# Residual dose ripple when scan speed follows beam current late

A spot beam of B$^+$ ions sweeps quickly along $x$ and moves slowly along $y$ relative to the wafer. A controller sets the slow speed from the measured beam current, but its correction arrives after a delay $u$. The problems below find the dose ripple that remains.

**Conventions and premises**

- $I(t)$ is the beam current, carried by ions of charge $q=e$. $Y(t)$ is the beam centre along the slow axis, and $v=dY/dt>0$.
- The dose $D(y)$ is the number of ions per area in one slow pass, averaged along $x$ over the swept width $W$. This width catches the whole beam.
- The beam profile along $y$ is a fixed Gaussian $g$ with standard deviation $s$ and unit area. The pass starts and ends far from the region considered, so integrals run from $-\infty$ to $\infty$.
- The current is $I(t)=I_0(1+a\cos\omega t)$ with $0<a<1$ and $\omega=2\pi f>0$. Results are taken to first order in $a$.
- A relative ripple amplitude is half the crest-to-trough difference divided by the mean.

Cover each solution until you have tried the problem. At each **Predict** prompt, commit to an answer before reading on.

## Problem 1: What must the controller hold constant?

Express $D(y)$ through $I$, $v$ and $g$. Which combination of current and speed must stay constant for a uniform dose?

### Solution

During $dt$, $I\,dt/q$ ions arrive. A fraction $g(y-Y)\,dy$ of them lands in the strip between $y$ and $y+dy$, whose area is $W\,dy$. Hence

$$D(y)=\frac{1}{qW}\int_{-\infty}^{\infty} I(t)\,g\big(y-Y(t)\big)\,dt .$$

**Predict:** which change of variable turns this integral over time into a blur over position?

Since $v>0$, each position $Y$ is passed once, and $dt=dY/v$:

$$D(y)=\frac{1}{qW}\int_{-\infty}^{\infty}\frac{I}{v}\,g(y-Y)\,dY .$$

The quantity being blurred is $I/v$. If it keeps the value $I_0/v_0$, the unit area of $g$ gives the uniform dose

$$D_0=\frac{I_0}{qWv_0}.$$

A controller without delay therefore needs $v(t)=v_0I(t)/I_0$.

## Problem 2: How much ripple does the spot smooth away?

Switch the control off, so that $v=v_0$. Find the relative dose ripple.

### Solution

Now $Y=v_0t$, and the current ripple is written along the wafer with wavenumber $k=\omega/v_0$:

$$\frac{D(y)}{D_0}=1+a\int_{-\infty}^{\infty}\cos(kY)\,g(y-Y)\,dY .$$

**Predict:** will the blur move the crests, shrink them, or do both?

Put $Y=y-z$ and expand:

$$\cos(ky-kz)=\cos ky\cos kz+\sin ky\sin kz .$$

The term with $\sin kz$ is odd in $z$ and integrates to zero against the even function $g$. The crests stay in place, and their height is multiplied by

$$G(k)=\int_{-\infty}^{\infty}\cos(kz)\,g(z)\,dz .$$

To evaluate $G$, differentiate with respect to $k$ and use $z\,g=-s^2g'$, which holds for the Gaussian:

$$\frac{dG}{dk}=-\int z\sin(kz)\,g\,dz=s^2\int\sin(kz)\,g'\,dz=-ks^2G .$$

The last step is an integration by parts with vanishing boundary terms. With $G(0)=1$,

$$G=e^{-k^2s^2/2}=\exp\!\left(-\frac{\omega^2s^2}{2v_0^2}\right).$$

The uncontrolled ripple is $aG$.

## Problem 3: What does a late correction leave behind?

Switch the control on with delay $u$:

$$v(t)=\frac{v_0I(t-u)}{I_0}=v_0\big[1+a\cos\omega(t-u)\big].$$

Find $I/v$ to first order in $a$.

### Solution

**Predict:** what happens if the correction arrives half a period late?

Write $A=\cos\omega t$ and $B=\cos\omega(t-u)$. Then

$$\frac{I/v}{I_0/v_0}=\frac{1+aA}{1+aB}=1+a(A-B)-\frac{a^2B(A-B)}{1+aB}.$$

The last term is of order $a^2$ and is dropped. The difference of cosines is

$$A-B=-2\sin\frac{\omega u}{2}\,\sin\!\left(\omega t-\frac{\omega u}{2}\right).$$

The ripple in $I/v$ therefore has amplitude $2a|\sin(\omega u/2)|$.

Check your prediction: half a period means $\omega u=\pi$, and the amplitude is $2a$. The beam then moves slowest when the current is highest, so the two errors add.

## Problem 4: Put the delay and the spot together

Find the dose ripple with delayed control. Take care that the beam no longer moves at constant speed.

### Solution

Integrating the speed, with the origin of $y$ chosen to remove the constant, gives

$$Y(t)=v_0t+\frac{av_0}{\omega}\sin\omega(t-u).$$

**Predict:** does the wobble in $Y(t)$ change the first-order result?

The wobble gives $t=Y/v_0+O(a)$. The time appears in $I/v$ only inside a term that already carries a factor $a$, so replacing $t$ by $Y/v_0$ changes the dose at order $a^2$. The wobble drops out at first order.

The remaining ripple is a sinusoid in $Y$ with wavenumber $k=\omega/v_0$. By Problem 2, the spot multiplies it by $G$ without shifting it:

$$\frac{D(y)}{D_0}=1-2aG\sin\frac{\omega u}{2}\,\sin\!\left(\frac{\omega y}{v_0}-\frac{\omega u}{2}\right).$$

The relative amplitude is

$$\boxed{\,r=2a\left|\sin\frac{\omega u}{2}\right|\exp\!\left(-\frac{\omega^2s^2}{2v_0^2}\right)}$$

The speed in the exponent is the mean speed $v_0$.

## Problem 5: When is it better to switch the control off?

Compare the controlled and uncontrolled ripples. Find the delays for which control makes the dose less uniform.

### Solution

**Predict:** does a wider spot raise the delay that can be tolerated before control does harm?

Divide the result of Problem 4 by that of Problem 2:

$$K=\frac{r}{aG}=2\left|\sin\frac{\omega u}{2}\right|=2\,|\sin\pi fu| .$$

The factor $G$ cancels. A wider spot lowers both ripples in the same proportion and leaves the break-even delay where it was.

Control makes the ripple worse when $K>1$, that is, when $|\sin(\omega u/2)|>1/2$. Within the first period of delay this means

$$\frac{1}{6f}<u<\frac{5}{6f},$$

and the interval repeats with period $1/f$. The largest value, $K=2$, occurs at a delay of half a period. For short delays, $\sin x\le x$ for $x\ge0$ gives the bound $K\le\omega u$.

## Problem 6: A B$^+$ spot beam with a plasma oscillation

An oscillation of the source plasma modulates the B$^+$ current at 10 Hz. The model implanter has these assumed parameters:

- current ripple $a$ = 2 %
- mean current $I_0$ = 1 mA
- swept width $W$ = 400 mm
- mean slow speed $v_0$ = 200 mm/s
- spot standard deviation $s$ = 5 mm
- control delay $u$ = 20 ms

Find the mean dose per pass and the ripple with and without control. Should the control stay on for this oscillation?

### Solution

**Predict:** compare the delay with one sixth of the oscillation period. Which side of break-even is it on?

One sixth of the period is 16.7 ms, and five sixths is 83.3 ms. The delay lies between them, so control does harm here.

The mean dose per pass is $D_0=I_0/(qWv_0)$ = 7.80 × 10¹² cm$^{-2}$.

For the spot, $\omega s/v_0$ = 1.57, which gives $G$ = 0.291. For the delay, $\omega u/2$ = 0.628 rad, which gives $K$ = 1.18. Therefore:

- control off: $aG$ = 0.582 %
- control on: $r=KaG$ = 0.685 %, or 5.34 × 10¹⁰ cm$^{-2}$ in absolute dose

In this model, a constant slow speed gives the smaller ripple at this frequency.

The break-even condition $K=1$ of Problem 5 appears here as the crossing of the two ripple curves, plotted against the oscillation frequency with the delay fixed at 20 ms, the mean slow speed at 200 mm/s, the spot standard deviation at 5 mm and the current ripple at 2 %. Below 8.33 Hz control lowers the ripple; above it, over the rest of the plotted range, control raises it, and the oscillation at 10 Hz lies on that side. Towards the highest frequencies shown, both curves fall close to zero because the spot smooths the ripple away.

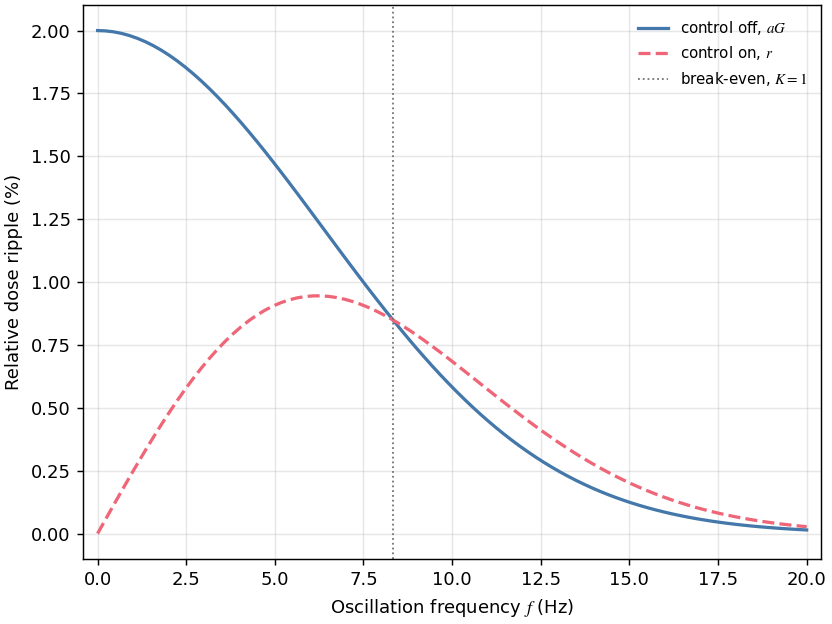

The first-order step can be tested by integrating the dose of Problem 1 numerically, with the complete $I(t)$ and the wobbling $Y(t)$. Half the difference between the doses at the predicted crest and trough, divided by $D_0$, is 0.685 %.

## Problem 7: Repair the controller

Keep the beam of Problem 6.

1. Tabulate the effect of several delays.
2. Find the longest delay, counted up from zero, that keeps the ripple at or below 0.2 %.
3. Return to the delay of Problem 6 and halve the slow speed instead. What is the new ripple?

### Solution

**Part 1.** The spot factor stays fixed, and $K$ alone changes:

| Delay (ms) | $K$ | Dose ripple (%) | Control |
|---:|---:|---:|:---|
| 5 | 0.313 | 0.182 | helps |
| 10 | 0.618 | 0.360 | helps |
| 20 | 1.18 | 0.685 | harms |
| 50 | 2 | 1.16 | harms |

**Part 2.** Call the target $r_t$. From $u=0$ to half a period, $\sin(\omega u/2)$ rises steadily, so the limit is the first solution of $r=r_t$:

$$u_{\max}=\frac{2}{\omega}\arcsin\frac{r_t}{2aG}.$$

This exists because $r_t<2aG$ here. It gives $u_{\max}$ = 5.49 ms.

**Part 3.** **Predict:** halving the speed doubles $\omega s/v_0$. By what power does $G$ change?

The exponent contains the square of $\omega s/v_0$, so it grows fourfold and $G$ becomes $G^4$. The delay factor $K$ does not contain the speed. The new ripple is $KaG^4$ = 0.0169 %.

The mean dose per pass doubles, because $D_0\propto1/v_0$. Control still multiplies the ripple by the same $K>1$: slower scanning makes the ripple smaller, while a shorter delay is what makes the control useful.